## In-transit ion inventory and validity of the quasi-static sheath

### Premises and conventions

A planar wall is biased at $t=0$, instantaneously, to $-V_0$ relative to the plasma, and $V_0>0$ then stays constant. The derivation uses the following premises.

1. The ions are singly charged, with charge $e$ and mass $M$, and cross the sheath without collisions.
2. The sheath contains no electrons, and emission from the wall is omitted. The sheath edge is a sharp plane at distance $s(t)$ from the wall.
3. The plasma at the edge has constant ion density $n_0$ and drifts towards the wall at the Bohm speed $u_B=\sqrt{T_e/M}$, with $T_e$ the electron temperature in energy units. The case without drift is $u_B=0$.
4. The kinetic energy at entry, $T_e/2$, is dropped against $eV_0$, and the electric field at the edge is set to zero.
5. The closure is quasi-static: at each instant the sheath is assigned the steady Child solution for the present thickness $s$, and its flux is set equal to the supply of ions at the moving edge.

The coordinate $x$ runs from the edge, $x=0$, to the wall, $x=s$. The potential is $-\psi(x)$, so that $\psi\ge 0$, $\psi(0)=\psi'(0)=0$ and $\psi(s)=V_0$. Particle fluxes towards the wall are positive. The speed gained over the full voltage is

$$u_0=\sqrt{\frac{2eV_0}{M}} .$$

### The initial length scale

Immediately after the voltage step the electrons have left a layer of thickness $s_0$, while the ions still have density $n_0$. Poisson's equation $\psi''=en_0/\varepsilon_0$ gives $\psi'=en_0x/\varepsilon_0$. A second integration up to the wall gives

$$V_0=\frac{en_0s_0^2}{2\varepsilon_0},\qquad s_0=\sqrt{\frac{2\varepsilon_0V_0}{en_0}} .$$

This matrix sheath contains $n_0s_0$ ions per area. Dividing $u_0$ by $s_0$ gives the ion plasma frequency,

$$\frac{u_0}{s_0}=\sqrt{\frac{e^2n_0}{\varepsilon_0M}}=\omega_{pi}.$$

### The Child profile

In the steady solution the flux $\Gamma=nu$ does not depend on $x$, and energy conservation gives $u=\sqrt{2e\psi/M}$. Poisson's equation becomes

$$\psi''=\frac{en}{\varepsilon_0}=K\psi^{-1/2},\qquad K=\frac{e\Gamma}{\varepsilon_0}\sqrt{\frac{M}{2e}} .$$

Multiplication by $2\psi'$ and integration from the edge, where $\psi$ and $\psi'$ vanish, give $\psi'=\pm2\sqrt K\,\psi^{1/4}$. Since $\psi$ rises towards the wall, the positive root applies:

$$\psi^{-1/4}\psi'=2\sqrt K,\qquad \tfrac43\psi^{3/4}=2\sqrt K\,x .$$

At the wall this yields $\sqrt K=\frac23\,V_0^{3/4}/s$. Hence

$$\psi=V_0\left(\frac xs\right)^{4/3},\qquad \Gamma=\frac{4\varepsilon_0V_0u_0}{9es^2}=\frac29\,n_0u_0\frac{s_0^2}{s^2},$$

where the last form uses $\varepsilon_0V_0/e=n_0s_0^2/2$. The velocity and density are

$$u=u_0\left(\frac xs\right)^{2/3},\qquad n=\frac{\Gamma}{u}=\frac29\,n_0\frac{s_0^2}{s^2}\left(\frac xs\right)^{-2/3}.$$

### Inventory and transit time

The density diverges at $x=0$, but its integral converges. With $\xi=x/s$ and $\int_0^1\xi^{-2/3}d\xi=3$, the number of ions in flight per area is

$$N=\int_0^s n\,dx=\frac23\,\frac{n_0s_0^2}{s}.$$

Gauss's law gives the same value: the field at the wall is $\psi'(s)=\frac43\,V_0/s$, and $N=\varepsilon_0\psi'(s)/e$.

Relative to the $n_0s$ ions that a layer of thickness $s$ holds at the plasma density, the inventory is

$$f\equiv\frac{N}{n_0s}=\frac23\left(\frac{s_0}{s}\right)^2 .$$

The transit time through a sheath of fixed thickness follows from the same integral:

$$\tau=\int_0^s\frac{dx}{u}=\frac{s}{u_0}\int_0^1\xi^{-2/3}d\xi=\frac{3s}{u_0}.$$

Because $\Gamma$ is independent of $x$, integrating $n=\Gamma/u$ also gives $N=\Gamma\tau$.

### Expansion of the sheath

The edge recedes from the wall at $\dot s=ds/dt$ while the plasma ions approach it at $u_B$. The number of ions that cross the edge per area and time is therefore $n_0(\dot s+u_B)$. The quasi-static closure equates this supply to the Child flux:

$$n_0(\dot s+u_B)=\Gamma,\qquad \dot s=\frac29\,u_0\frac{s_0^2}{s^2}-u_B .$$

Inserting the supply into $N=\Gamma\tau$ and dividing by $n_0s$ gives

$$f=\frac{\tau(\dot s+u_B)}{s}.$$

The relative expansion rate multiplied by the transit time is thus

$$\epsilon\equiv\frac{\tau\dot s}{s}=f-\frac{3u_B}{u_0}=\frac23\left(\frac{s_0}{s}\right)^2-\frac{3u_B}{u_0}.$$

Without drift, $\epsilon=f$: the fraction in flight equals the transit time multiplied by the relative expansion rate. With drift, the two differ by the constant $3u_B/u_0$.

### Why $\epsilon$ measures the quasi-static condition

Two arguments connect $\epsilon$ to the closure for an expanding sheath, $\dot s>0$.

**Change during a transit.** The expansion speed falls as $s$ grows. Over the interval $\tau$ that follows time $t$, with $\tau$ evaluated at $t$, the thickness therefore changes by at most $\tau\dot s(t)$, so

$$\frac{s(t+\tau)-s(t)}{s(t)}\le\epsilon(t).$$

If $\epsilon\ll1$, the relative change of thickness during a transit time is small.

**Particle balance.** Let $\Gamma_w$ be the flux that reaches the wall. Conservation of ions between edge and wall requires

$$\dot N=n_0(\dot s+u_B)-\Gamma_w .$$

Since $N\propto1/s$, the Child inventory changes at the rate $\dot N=-N\dot s/s$. With the supply equal to $\Gamma$ and with $N=\Gamma\tau$,

$$\Gamma_w=\Gamma+\frac{N\dot s}{s}=\Gamma(1+\epsilon).$$

The steady solution instead assigns the flux $\Gamma$ to the wall. The relative mismatch between this assignment and particle conservation is $\epsilon$. Both arguments give the same condition, $\epsilon\ll1$.

The condition concerns $\epsilon$ and not $f$. When $\dot s=0$, the sheath has the thickness

$$s_C=s_0\sqrt{\frac{2u_0}{9u_B}},$$

at which $\epsilon=0$ while $f=3u_B/u_0$. A stationary sheath contains ions in flight and still satisfies the Child solution under the stated premises.

### Time dependence

The initial condition is $s(0)=s_0$. The closure is applied from that instant as part of the model, although the Child inventory at $s=s_0$ is $2n_0s_0/3$ and the matrix sheath holds $n_0s_0$.

**Without drift.** The equation $s^2\dot s=2u_0s_0^2/9$ integrates to

$$s=s_0\left(1+\tfrac23\omega_{pi}t\right)^{1/3},\qquad f=\epsilon=\tfrac23\left(1+\tfrac23\omega_{pi}t\right)^{-2/3}.$$

In this case the change over one transit follows in closed form. Adding $\tau=3s/u_0$ to the time raises $s^3$ by $2s_0^2s$, so

$$\left[\frac{s(t+\tau)}{s(t)}\right]^3=1+2\frac{s_0^2}{s^2}=1+3f .$$

To first order in $f$, the thickness grows by the fraction $f$ in one transit time.

**With drift.** Let $u_B<2u_0/9$, which is equivalent to $s_0<s_C$. With $S=s/s_C$ and $S_0=s_0/s_C$ the expansion law reads

$$\dot S=\frac{u_B}{s_C}\,\frac{1-S^2}{S^2}.$$

Separating variables and using $S^2/(1-S^2)=1/(1-S^2)-1$ gives

$$\operatorname{artanh}S-S=\operatorname{artanh}S_0-S_0+\frac{u_Bt}{s_C}.$$

The left side increases with $S$ and diverges at $S=1$. The sheath therefore expands towards $s_C$ without reaching it in finite time.

For a chosen tolerance $\eta$ with $0<\eta<\tfrac23-3u_B/u_0$, the condition $\epsilon\le\eta$ holds once the thickness has reached

$$s_\eta=s_0\left[\frac32\left(\eta+\frac{3u_B}{u_0}\right)\right]^{-1/2}.$$

Inserting $S=s_\eta/s_C$ into the implicit solution gives the corresponding time $t_\eta$.

### Consequence for the dose

Let $D(t)$ be the number of ions per area that have reached the wall since $t=0$. The ions initially inside the sheath and those that entered later number $n_0(s+u_Bt)$ per area. Those still in flight number $N$, so

$$D=n_0(s+u_Bt)-N .$$

Integrating the Child flux over time gives instead

$$\int_0^t\Gamma\,dt'=n_0(s-s_0+u_Bt).$$

The difference is

$$D-\int_0^t\Gamma\,dt'=n_0s_0-N=n_0s_0\left(1-\frac{2s_0}{3s}\right),$$

which is positive for $s\ge s_0$. Integrating the Child flux alone omits the initial matrix ions, and the inventory at time $t$ partly offsets that omission.

The mean kinetic energy of the ions in flight is

$$\frac{1}{N}\int_0^s n\,e\psi\,dx=eV_0\,\frac{\int_0^1\xi^{2/3}d\xi}{\int_0^1\xi^{-2/3}d\xi}=\frac{eV_0}{5}.$$

If the field vanishes throughout the sheath at the end of the pulse, these ions keep their velocities and reach the wall with this mean energy.

### Numerical illustration: As$^+$ at the end of a pulse

The ion mass is 74.92 amu, the voltage is 1000 V and the pulse lasts 2 × 10⁻⁶ s. The model plasma has an assumed edge density of 10¹⁰ cm$^{-3}$ and an assumed electron temperature of 3 eV. The results below are those of this model.

The speeds are $u_0=$ 5.08 × 10⁴ m/s and $u_B=$ 1970 m/s. The matrix thickness is $s_0=$ 0.332 cm, and $\omega_{pi}t_p=$ 30.5, where $t_p$ is the pulse length. The stationary thickness is $s_C=$ 0.796 cm. Solving the implicit equation at $t_p$ gives the middle column of the table; the last column sets $u_B=0$.

| Quantity at the end of the pulse | With Bohm drift | Without drift |
|---|---|---|
| Thickness $s$ (cm) | 0.706 | 0.922 |
| Transit time $\tau$ (s) | 4.18 × 10⁻⁷ | 5.45 × 10⁻⁷ |
| Ions in flight $N$ (cm$^{-2}$) | 1.04 × 10⁹ | 7.99 × 10⁸ |
| Fraction $f=N/(n_0s)$ | 0.148 | 0.0866 |
| Expansion per transit $\epsilon$ | 0.0315 | 0.0866 |

The solution without drift exceeds $s_C$, so the drift has to be retained for this pulse. With drift, $f$ is larger than in the drift-free solution, while $\epsilon$ is smaller.

Pulse length $t_p$ is varied in the plot of $f$ and $\epsilon$ at the end of the pulse, with the As$^+$ mass, the voltage of 1000 V, the edge density of 10¹⁰ cm$^{-3}$ and the electron temperature of 3 eV held fixed. With drift, $\epsilon$ falls towards zero while $f$ approaches $3u_B/u_0=$ 0.116; without drift the two coincide and continue to fall together. The horizontal line marks a tolerance of $\eta=$ 0.1, which $\epsilon$ crosses earlier with drift than without, whereas $f$ with drift stays above it.

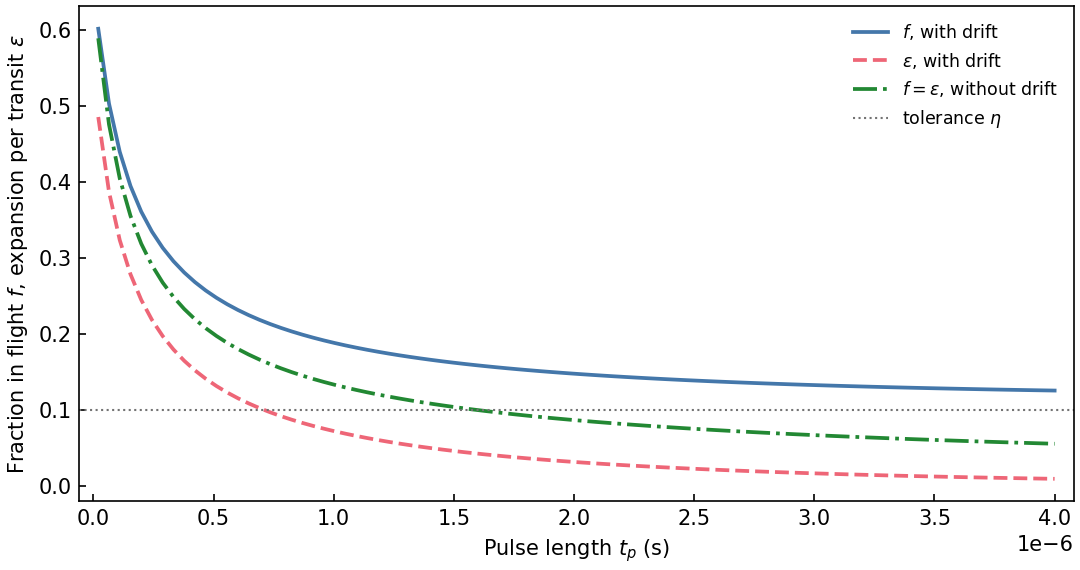

For a tolerance of $\eta=$ 0.1, the quasi-static condition is met from $t_\eta=$ 7.10 × 10⁻⁷ s onwards, which lies within the pulse. At the end of the pulse the delivered dose is $D=$ 9.95 × 10⁹ cm$^{-2}$, whereas the time integral of the Child flux is 7.67 × 10⁹ cm$^{-2}$. The ions still in flight have a mean kinetic energy of 200 eV. With drift, the pulse thus ends with a fraction $f=$ 0.148 in flight and a quasi-static mismatch of $\epsilon=$ 0.0315.